# Bragg coherent imaging: why is the image phase G·u, and how finely must the peak be sampled?

## Question

I want to follow the strain of a single Pt nanoparticle while a gas adsorbs on it, by recording the fringes around one Bragg peak $\mathbf G$ and inverting them. My notes make three claims without proof:

1. The phase of the reconstructed image is $\mathbf G\cdot\mathbf u(\mathbf r)$, where $\mathbf u$ is the displacement field.
2. The intensity is centrosymmetric about $\mathbf G$ if $\mathbf u=0$.
3. A crystal of size $a$ is sampled finely enough if $\lambda z/(pa)\ge2$ and the rocking step is at most $\lambda/(4a\sin\theta)$. Here $\lambda$ is the wavelength, $z$ the detector distance, $p$ the pixel pitch and $\theta$ the Bragg angle.

How are these derived, signs and factors of 2 included? The directions scanned by the detector and by the rocking motion are not perpendicular, so why may the two sampling conditions be imposed separately? And how large a phase would a change of surface stress produce?

## Answer

The first two claims follow from writing the scattered amplitude as a Fourier transform. The third follows from the finite extent of the transform of the intensity. Its two inequalities together are sufficient for any particle shape, and for a sphere the rocking limit can be relaxed by a factor $1/\cos\theta$ and no further.

### 1. Premises and conventions

**P1. Crystal.** The reference state is a Bravais lattice with sites $\mathbf R_n$, one atom per primitive cell of volume $v$, and reciprocal vectors $\mathbf H$ defined by $e^{i\mathbf H\cdot\mathbf R_n}=1$. The shape function $s(\mathbf r)$ is 1 inside the particle and 0 outside. The particle has volume $V$, and its size $a$ is the largest distance between two of its points. In the deformed state the atom of site $\mathbf R_n$ sits at $\mathbf R_n+\mathbf u(\mathbf R_n)$.

**P2. Kinematic scattering.** A monochromatic plane wave, coherent across the particle, is scattered once and elastically, without absorption or refraction. All atoms have the same scattering amplitude $f$, which may be complex and is taken as constant over the measured region.

**P3. Far field.** The detector distance satisfies $\pi a^2/(\lambda z)\ll1$.

**P4. One peak, slow variation.** The scattering vector is $\mathbf Q=\mathbf G+\mathbf q$, where $\mathbf G$ is one reciprocal vector of the reference lattice. The particle spans many cells. Both $|\mathbf q|$ and $|\nabla(\mathbf G\cdot\mathbf u)|$ are small compared with the spacing of the reciprocal lattice, and $|\mathbf q\cdot\mathbf u|\ll1$.

**P5. Small angles.** The detector is flat, has square pixels and is normal to the central diffracted beam. The angles across it and the rocking angle are kept to first order.

A plane wave is written $e^{i(ckt-\mathbf k\cdot\mathbf r)}$ with $k=2\pi/\lambda$, and $\mathbf Q=\mathbf k_f-\mathbf k_i$ is the outgoing minus the incoming wavevector. With $G=|\mathbf G|$ and $d=2\pi/G$, the Bragg condition is

$$G=2k\sin\theta,\qquad\text{that is,}\qquad\lambda=2d\sin\theta .$$

### 2. From the atomic sum to a Fourier transform

Put the origin inside the particle. An atom at $\mathbf x$ is driven with the phase factor $e^{-i\mathbf k_i\cdot\mathbf x}$. Its scattered wave reaches the detector point $z\hat{\mathbf n}$ with the further factor $e^{-ik|z\hat{\mathbf n}-\mathbf x|}$. Expanding the distance gives

$$|z\hat{\mathbf n}-\mathbf x|=z-\hat{\mathbf n}\cdot\mathbf x+\frac{x^2-(\hat{\mathbf n}\cdot\mathbf x)^2}{2z}+\dots$$

The quadratic term contributes a phase of at most $ka^2/(2z)=\pi a^2/(\lambda z)$, which P3 lets us drop. With $\mathbf k_f=k\hat{\mathbf n}$ the two factors combine to $e^{-ikz}e^{i\mathbf Q\cdot\mathbf x}$. By P2 the waves from different atoms add, so, apart from a factor common to all atoms,

$$A(\mathbf Q)=f\sum_n s(\mathbf R_n)\,e^{i\mathbf Q\cdot[\mathbf R_n+\mathbf u(\mathbf R_n)]}.\tag{1}$$

To turn the sum into integrals, use the Poisson summation formula

$$\sum_n\delta(\mathbf r-\mathbf R_n)=\frac1v\sum_{\mathbf H}e^{-i\mathbf H\cdot\mathbf r}.$$

It gives

$$A(\mathbf Q)=\frac fv\sum_{\mathbf H}\int s(\mathbf r)\,e^{i\mathbf Q\cdot\mathbf u(\mathbf r)}\,e^{i(\mathbf Q-\mathbf H)\cdot\mathbf r}\,d^3r.\tag{2}$$

Now set $\mathbf Q=\mathbf G+\mathbf q$ and apply P4 in two steps.

**Keep the term $\mathbf H=\mathbf G$.** Its integrand varies slowly, whereas every other integrand oscillates on the scale of a lattice cell. The effect of this step can be computed for an undeformed row of $N$ atoms of spacing $d$, centred on the origin. The sum over atoms is $\sin(Nqd/2)/\sin(qd/2)$, and the single integral that replaces it is $\sin(Nqd/2)/(qd/2)$. Their ratio is

$$\frac{qd/2}{\sin(qd/2)}=1+\frac{(qd)^2}{24}+\dots,$$

which tends to 1 for $qd\ll1$.

**Replace $\mathbf Q\cdot\mathbf u$ by $\mathbf G\cdot\mathbf u$.** Since $|e^{i\mathbf q\cdot\mathbf u}-1|\le|\mathbf q\cdot\mathbf u|$, this changes the integral by at most $V\max|\mathbf q\cdot\mathbf u|$. The peak value of the integral for the undeformed particle is $V$, so by P4 the change is a small fraction of that value. No expansion in $\mathbf G\cdot\mathbf u$ is made, and this phase may exceed $2\pi$.

The result is

$$\boxed{A(\mathbf G+\mathbf q)=\frac fv F(\mathbf q),\qquad F(\mathbf q)=\int\rho(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r,\qquad\rho(\mathbf r)=s(\mathbf r)\,e^{i\mathbf G\cdot\mathbf u(\mathbf r)}.}\tag{3}$$

From here on, $I(\mathbf q)=|F(\mathbf q)|^2$ denotes the intensity with the constant factors divided out.

### 3. What the image shows

The image is the inverse transform of the amplitude about $\mathbf G$:

$$\rho(\mathbf r)=\int\frac{d^3q}{(2\pi)^3}\,F(\mathbf q)\,e^{-i\mathbf q\cdot\mathbf r}.\tag{4}$$

By (3), its modulus is the shape, and its phase inside the particle is

$$\boxed{\varphi(\mathbf r)=\mathbf G\cdot\mathbf u(\mathbf r)=2\pi\,\frac{u_\parallel(\mathbf r)}{d}\pmod{2\pi},}\tag{5}$$

where $u_\parallel$ is the component of $\mathbf u$ along $\mathbf G$. This is the first claim. With the opposite convention for waves, $e^{i(\mathbf k\cdot\mathbf r-ckt)}$, every phase factor above is conjugated. The kernel in (3) is then $e^{-i\mathbf q\cdot\mathbf r}$, the image phase is $-\mathbf G\cdot\mathbf u$, and the intensity is the same.

Equation (5) fixes $u_\parallel$ modulo $d$ and contains no information on the components perpendicular to $\mathbf G$. The full vector therefore requires three non-coplanar reflections. Differentiating with respect to the coordinate $r_\parallel$ along $\mathbf G$ gives the normal strain in that direction:

$$\varepsilon_\parallel=\frac{\partial u_\parallel}{\partial r_\parallel}=\frac1G\,\frac{\partial\varphi}{\partial r_\parallel}.$$

A uniform dilation $\mathbf u=\varepsilon\mathbf r$ checks the sign. In this case $\rho=s\,e^{i\varepsilon\mathbf G\cdot\mathbf r}$, and (3) becomes

$$F(\mathbf q)=F_0(\mathbf q+\varepsilon\mathbf G),\tag{6}$$

where $F_0$ is the transform of $s$. The peak moves to $\mathbf Q=(1-\varepsilon)\mathbf G$. To first order in $\varepsilon$ this is the reciprocal vector $\mathbf G/(1+\varepsilon)$ of the dilated lattice.

If the amplitude is known for $|q_x|\le q_c$ along some axis $x$ and set to zero beyond, the convolution theorem says that (4) returns $\rho$ convolved along that axis with

$$\int_{-q_c}^{q_c}\frac{dq_x}{2\pi}\,e^{-iq_xx}=\frac{\sin q_cx}{\pi x}.$$

The first zero of this kernel, at $x=\pi/q_c$, defines the resolution. The image phase is then the phase of a weighted average of $s\,e^{i\varphi}$, so the displacement of a thinner surface layer is averaged with that of the material beneath it.

### 4. Symmetry of the intensity

For $\mathbf u=0$ the function $\rho=s$ is real. Conjugating (3) gives $F(-\mathbf q)=F(\mathbf q)^*$, and hence

$$\boxed{I(-\mathbf q)=I(\mathbf q)\qquad\text{for }\mathbf u=0.}\tag{7}$$

This is the second claim. The centre of symmetry is $\mathbf q=0$, that is, $\mathbf Q=\mathbf G$. No symmetry of the shape was used, so (7) holds for a particle with any arrangement of facets.

For general $\mathbf u$, write $F=C+iS$, where $C$ and $S$ are the transforms of the real functions $s\cos\varphi$ and $s\sin\varphi$. Each of them turns into its conjugate under $\mathbf q\to-\mathbf q$. With $C$ and $S$ evaluated at $\mathbf q$,

$$I(\pm\mathbf q)=|C|^2+|S|^2\mp2\,\mathrm{Im}(C^*S),$$

so that

$$I(\mathbf q)-I(-\mathbf q)=-4\,\mathrm{Im}(C^*S).$$

If $\varphi$ is constant, $C$ and $S$ are real multiples of $F_0$ and the right side vanishes. Under P1–P4, an asymmetry about $\mathbf G$ therefore proves that $\mathbf G\cdot\mathbf u$ varies across the particle.

The converse of (7) is false. If both $s$ and $\mathbf u$ are even in $\mathbf r$, as for a sphere with a displacement quadratic in the coordinates, then $\rho$ is even. So is $F$, and the pattern is centrosymmetric although the particle is strained.

Three operations on $\rho$ leave the intensity unchanged:

- A constant phase factor multiplies $F$ by the same factor.
- A translation by $\mathbf r_0$ multiplies $F$ by $e^{i\mathbf q\cdot\mathbf r_0}$.
- The replacement $\rho(\mathbf r)\to\rho^*(-\mathbf r)$ turns $F$ into $F^*$.

The third operation produces a twin image with shape $s(-\mathbf r)$ and displacement $-\mathbf u(-\mathbf r)$. The two minus signs cancel on differentiation, so the twin has at $\mathbf r$ the strain that the original has at $-\mathbf r$. An expansion remains an expansion. Reading a reconstruction as $\rho$ rests on the further premise that the phase of $F$ has been retrieved from $I$ up to these operations.

### 5. Sampling on an oblique grid

The detector records $I$, so the sampling theorem has to be applied to $I$. Write $|F|^2$ as a double integral and take the difference of the two positions as a new variable:

$$I(\mathbf q)=\int P(\mathbf r)\,e^{i\mathbf q\cdot\mathbf r}\,d^3r,\qquad P(\mathbf r)=\int\rho(\mathbf r'+\mathbf r)\,\rho^*(\mathbf r')\,d^3r'.\tag{8}$$

The integrand of the autocorrelation $P$ vanishes unless both $\mathbf r'$ and $\mathbf r'+\mathbf r$ lie in the particle. Hence $P=0$ for $|\mathbf r|\ge a$, whatever the displacement field. The autocorrelation fits in a ball of **diameter $2a$**, and this doubling is the origin of the factor 2.

Let the samples lie on a grid, treated as unbounded,

$$\mathbf q_m=\mathbf q_0+m_1\mathbf b_1+m_2\mathbf b_2+m_3\mathbf b_3,$$

with integers $m_j$, an arbitrary offset $\mathbf q_0$ and cell volume $\Omega$. The steps $\mathbf b_j$ need not be orthogonal. Define the dual vectors $\mathbf t_i$ by $\mathbf t_i\cdot\mathbf b_j=2\pi\delta_{ij}$, and let $\mathbf t=n_1\mathbf t_1+n_2\mathbf t_2+n_3\mathbf t_3$ run over their integer combinations. Poisson's formula for this grid reads

$$\sum_m e^{i\mathbf q_m\cdot\mathbf r}=\frac{(2\pi)^3}{\Omega}\sum_{\mathbf t}e^{i\mathbf q_0\cdot\mathbf t}\,\delta(\mathbf r-\mathbf t).$$

Combining it with (8) gives the Fourier sum of the samples:

$$\frac{\Omega}{(2\pi)^3}\sum_m I(\mathbf q_m)\,e^{-i\mathbf q_m\cdot\mathbf r}=\sum_{\mathbf t}e^{i\mathbf q_0\cdot\mathbf t}\,P(\mathbf r+\mathbf t).\tag{9}$$

The right side consists of copies of $P$, one centred on each point of the dual lattice. By *Nyquist sampling* I mean that these copies do not overlap. The copy at $\mathbf t=0$ can then be cut out, and (8) yields $I$ at every $\mathbf q$, including points between the samples.

Two balls of radius $a$ do not overlap if their centres are at least $2a$ apart. It is therefore sufficient that

$$|\mathbf t|\ge2a\qquad\text{for every }\mathbf t\ne0.\tag{10}$$

For a sphere that is undeformed or uniformly dilated, $P$ is nonzero throughout $|\mathbf r|<a$, so (10) is also necessary.

Any nonzero $\mathbf t$ has at least one $n_j\ne0$. From $\mathbf t\cdot\mathbf b_j=2\pi n_j$ and the Cauchy–Schwarz inequality,

$$|\mathbf t|\ge\frac{2\pi|n_j|}{|\mathbf b_j|}\ge\frac{2\pi}{|\mathbf b_j|}.\tag{11}$$

Thus (10) is satisfied whenever

$$|\mathbf b_j|\le\frac\pi a\qquad(j=1,2,3).\tag{12}$$

The angles between the steps do not appear in (11). This is why each step may be limited separately.

### 6. The steps made by the detector and the rocking scan

Choose Cartesian axes fixed in the crystal, with axis 3 along $\mathbf G$ and axis 2 normal to the scattering plane. At the Bragg condition

$$\mathbf k_i=k(\cos\theta,0,-\sin\theta),\qquad\mathbf k_f=k(\cos\theta,0,\sin\theta).$$

**Detector.** Let the pixel rows be parallel to the scattering plane. Moving by one pixel turns $\mathbf k_f$ through the angle $p/z$ without changing its length. By P5 the two steps are perpendicular to $\mathbf k_f$:

$$\mathbf b_1=\frac{kp}{z}(-\sin\theta,0,\cos\theta),\qquad\mathbf b_2=\frac{kp}{z}(0,1,0).$$

Both have length $2\pi p/(\lambda z)$, and (12) becomes

$$\boxed{\frac{\lambda z}{pa}\ge2.}\tag{13}$$

A slab of thickness $a$ has $I\propto\sin^2(qa/2)/q^2$ along its normal, with fringes of period $2\pi/a$. When that normal is parallel to the detector, the fringes are $\lambda z/a$ apart on it. Condition (13) thus asks for at least two pixels per fringe.

**Rocking.** Turn the crystal about axis 2 by $\Delta\omega$, in the sense that increases the glancing angle of incidence. Seen from the crystal, the scattering vector of the central pixel turns the opposite way, from $G(0,0,1)$ to $G(\sin\Delta\omega,0,\cos\Delta\omega)$. To first order the step is

$$\mathbf b_3=G\,\Delta\omega\,(1,0,0).$$

With $G=4\pi\sin\theta/\lambda$, condition (12) becomes

$$\boxed{\Delta\omega\le\frac{\lambda}{4a\sin\theta}=\frac{d}{2a}.}\tag{14}$$

Together, (13) and (14) guarantee Nyquist sampling for any particle of size $a$. This is the third claim. For a given reflection, the second form of (14) shows that the rocking limit does not depend on the wavelength.

**The sharp limits.** The angle between $\mathbf b_1$ and $\mathbf b_3$ is $\pi/2+\theta$. Solving $\mathbf t_i\cdot\mathbf b_j=2\pi\delta_{ij}$ for this oblique grid gives

$$\mathbf t_1=\frac{\lambda z}{p\cos\theta}(0,0,1),\qquad\mathbf t_2=\frac{\lambda z}{p}(0,1,0),\qquad\mathbf t_3=\frac{\lambda}{\Delta\omega\sin2\theta}(\cos\theta,0,\sin\theta).$$

The requirement $|\mathbf t_2|\ge2a$ is (13) itself, so (13) is necessary for a sphere. Once (13) holds, (11) covers every $\mathbf t$ with $n_1\ne0$ or $n_2\ne0$. The remaining vectors are multiples of $\mathbf t_3$, and $|\mathbf t_3|\ge2a$ means

$$\Delta\omega\le\frac{\lambda}{2a\sin2\theta}=\frac1{\cos\theta}\,\frac{\lambda}{4a\sin\theta}.\tag{15}$$

For the sphere, (13) and (15) are necessary and sufficient. The factor $1/\cos\theta$ arises because successive detector planes in reciprocal space are separated by the component of $\mathbf b_3$ along $\mathbf k_f$, which is $G\,\Delta\omega\cos\theta$.

**Finite pixels.** Averaging (8) over the area of a pixel multiplies $P(\mathbf r)$ by

$$\frac{\sin(\mathbf b_1\cdot\mathbf r/2)}{\mathbf b_1\cdot\mathbf r/2}\;\frac{\sin(\mathbf b_2\cdot\mathbf r/2)}{\mathbf b_2\cdot\mathbf r/2}.$$

This does not enlarge the region where $P$ is nonzero, so the sampling conditions are unchanged. Under (13), both arguments are at most $\pi/2$ in magnitude for $|\mathbf r|<a$. Each factor is then at least $2/\pi$ and can be divided out.

### 7. Numerical illustration: adsorption on a model Pt particle

**Model.** Take a free, linearly elastic fcc sphere with an assumed diameter $a$ = 200 nm and an assumed lattice parameter of 0.39 nm. Give it the compiled room-temperature elastic constants of Pt listed by Blaschke, $C_{11}$ = 346.7 GPa and $C_{12}$ = 250.7 GPa. The clean particle is the reference state, so $\mathbf u$ is the displacement caused by adsorption.

Let adsorption change the surface stress uniformly and isotropically by an assumed $\Delta\tau$ = −1 N/m, with tension counted as positive. The scattering of the adsorbate is left out, and the temperature is held fixed. The numbers below belong to this model.

**Displacement.** On a sphere, such a surface stress exerts a uniform normal traction. A uniform hydrostatic stress $\sigma$ in the interior satisfies both this boundary condition and mechanical equilibrium. The balance of forces across an equatorial plane is

$$\sigma\,\frac{\pi a^2}{4}+\Delta\tau\,\pi a=0,$$

so $\sigma=-4\Delta\tau/a$. For a cubic crystal under hydrostatic stress, Hooke's law gives no shear and three equal normal strains, with $\sigma=(C_{11}+2C_{12})\varepsilon$. Therefore

$$\mathbf u=\varepsilon\mathbf r,\qquad\varepsilon=-\frac{4\Delta\tau}{a\,(C_{11}+2C_{12})}.$$

The particle expands by $\varepsilon$ = 2.36 × 10⁻⁵, and its surface moves outward by $\varepsilon a/2$ = 2.36 pm.

**Phase.** Use the 111 reflection, for which $d$ is the lattice parameter divided by $\sqrt3$. Then $d$ = 0.225 nm and $G$ = 27.9 nm⁻¹. By (5), the phase is a linear ramp along $\mathbf G$, running from $-\varphi_0$ at one pole to $+\varphi_0$ at the other, with

$$\varphi_0=\frac{G\varepsilon a}{2}=-\frac{2G\,\Delta\tau}{C_{11}+2C_{12}}.\tag{16}$$

The diameter cancels, and $\varphi_0$ = 0.0658 rad.

**Sampling.** Take photons of energy 9 keV, a pixel pitch of 0.055 mm, a detector distance of 0.5 m and a rocking step of 0.01°.

| Quantity | Value |
|---|---|
| Wavelength $\lambda$ | 0.138 nm |
| Bragg angle $\theta$ | 17.8° |
| Far-field parameter $\pi a^2/(\lambda z)$ | 0.00182 |
| Pixels per fringe $\lambda z/(pa)$ | 6.26 |
| Smallest distance allowed by (13), $2pa/\lambda$ | 0.160 m |
| Rocking limit (14) | 0.0323° |
| Sharp rocking limit (15) | 0.0339° |

The arrangement satisfies P3 and both sampling conditions, (13) and (14).

**Change of the pattern.** Cutting the sphere into discs perpendicular to $\mathbf q$ gives $F_0(\mathbf q)=V\,\Phi(|\mathbf q|a/2)$, with

$$\Phi(x)=\frac34\int_{-1}^{1}(1-\xi^2)\,e^{ix\xi}\,d\xi=\frac{3(\sin x-x\cos x)}{x^3}.$$

By (6), adsorption shifts this pattern by $-\varepsilon\mathbf G$. Writing the shift as $m_1\mathbf b_1+m_3\mathbf b_3$, now with real coefficients, and comparing components gives

$$m_1=-\frac{2\varepsilon z\tan\theta}{p},\qquad m_3=-\frac{\varepsilon\tan\theta}{\Delta\omega}.$$

The peak moves by −0.138 pixel and −0.0434 rocking step. Although both shifts are smaller than one step, the samples determine them, because (9) yields the intensity between the grid points.

The shift also breaks the symmetry (7) about the reference point $\mathbf G$. Compare the intensities $I_\pm$ at $q=\pm2\pi/a$ along $\mathbf G$, where $|\mathbf q\cdot\mathbf u|$ is at most 7.41 × 10⁻⁵, as P4 requires. Equations (6) and (16) give $I_\pm=V^2\Phi^2(\pi\pm\varphi_0)$. Since $\Phi(\pi)=3/\pi^2$ and $\Phi'(\pi)=-9/\pi^3$,

$$\eta=\frac{I_+-I_-}{I_++I_-}=\frac{\Phi^2(\pi+\varphi_0)-\Phi^2(\pi-\varphi_0)}{\Phi^2(\pi+\varphi_0)+\Phi^2(\pi-\varphi_0)}=-\frac{6\varphi_0}{\pi}+O(\varphi_0^3).$$

The full expression gives $\eta$ = −0.125, and the linear term gives −0.126. The side of smaller $|\mathbf Q|$ is the brighter one, as corresponds to an expansion.

The asymmetry changes sign with $\Delta\tau$ and follows the linear term closely at the assumed −1 N/m, but grows more slowly than that term for larger changes of either sign. The plot shows both expressions for $\eta$ at $q=\pm2\pi/a$ against $\Delta\tau$, for the 111 reflection with the lattice parameter and elastic constants held fixed. By (16), neither curve depends on the diameter of the particle.

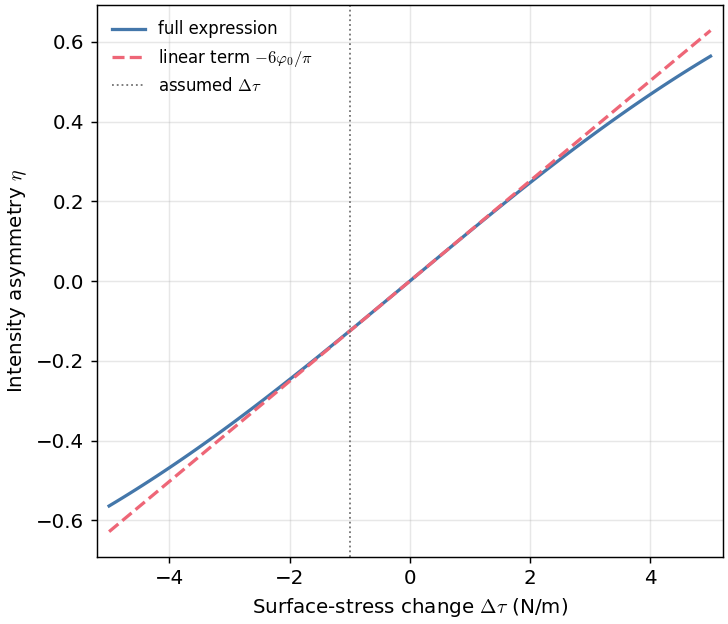

The pattern remains centrosymmetric about its new centre. Moving the origin of $\mathbf q$ to that centre would turn (6) back into $F_0$ and erase the phase ramp, so the clean and covered states must be referred to the same $\mathbf G$. A uniform thermal expansion also has the form $\mathbf u=\varepsilon\mathbf r$. With the compiled linear expansion coefficient of Pt at room temperature, 8.8 ppm/K (Kaye and Laby), warming the clean model particle by 2.7 K produces the same image as the adsorption. At fixed temperature and fixed reference $\mathbf G$, equation (16) converts the phase of 0.0658 rad at the pole into the surface-stress change of −1 N/m.